Many calculations in physics chase their own answer: put a guess in, compare what comes out, correct the guess by a fraction $\beta$ of the mismatch, repeat. Here is a model built to make that hard, not a real material. Six sites form a ring, and correcting the guess at one site changes the mismatch only at the next site round. Any mismatch is a sum of six wave patterns, each with its own phase shift $q$ from site to site. The height in the figure tells what one correction does to a pattern's squared strength: below 1 it shrinks, above 1 it grows.

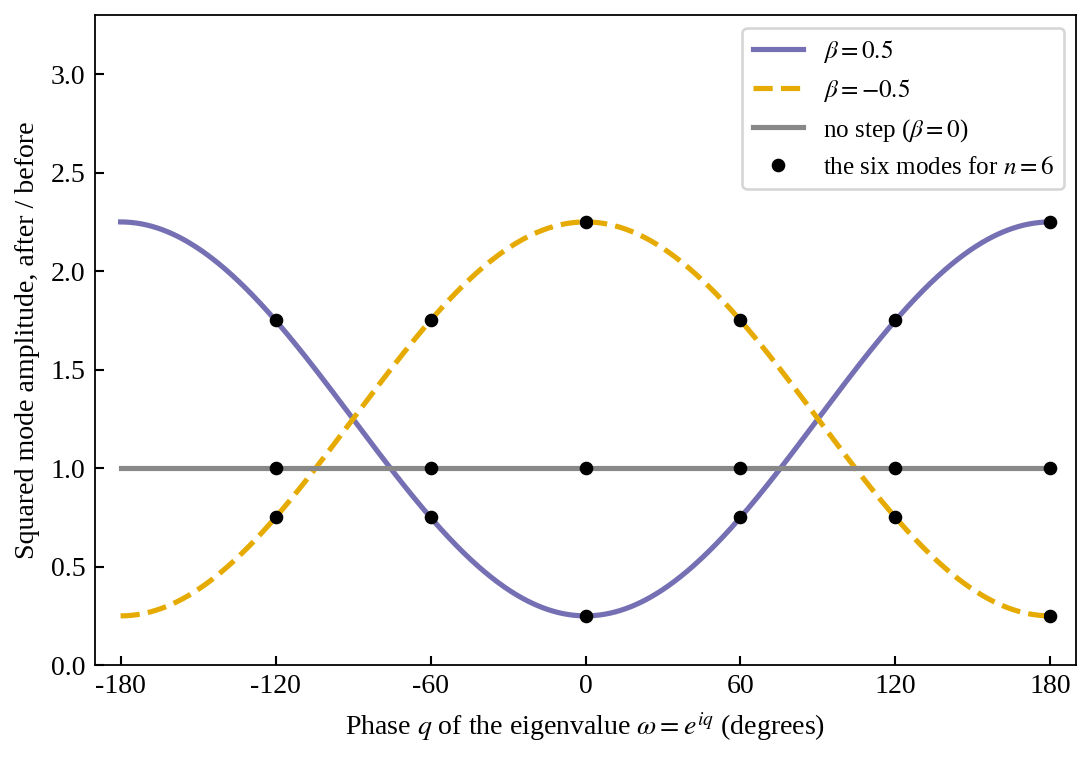

At $q=0$ all sites carry the same mismatch. With $\beta=0.5$, each site has half its neighbour's value subtracted, so half remains, and the square falls to a quarter. At $q=180°$ neighbours have opposite signs, so the same subtraction adds. Reversing the correction, $\beta=-0.5$, swaps the two fates.

So the solid blue curve is best in the middle of the figure and the dashed yellow one near the edges. Doing nothing, the grey line, is best only in two narrow strips, where both curves lie above it. Look for black dots in those strips: there are none. For every pattern the ring allows, one of the two corrections beats standing still.

Now let the whole mismatch start on a single site. That is an equal blend of all six patterns, so the total changes by the average of the six dots on a curve. On the blue curve they add up to 7.5, an average above 1. The yellow dots give the same sum. The average is also the height at which blue and yellow cross. Doing nothing, which wins for no single pattern, wins for the blend.

Could the two corrections take turns? Multiply the blue and yellow heights at each dot position. At $q=0$ and $180°$ the product is about 0.56, but at the other four it is about 1.31. Those four patterns grow with every pair of steps, and the mismatch eventually grows with them.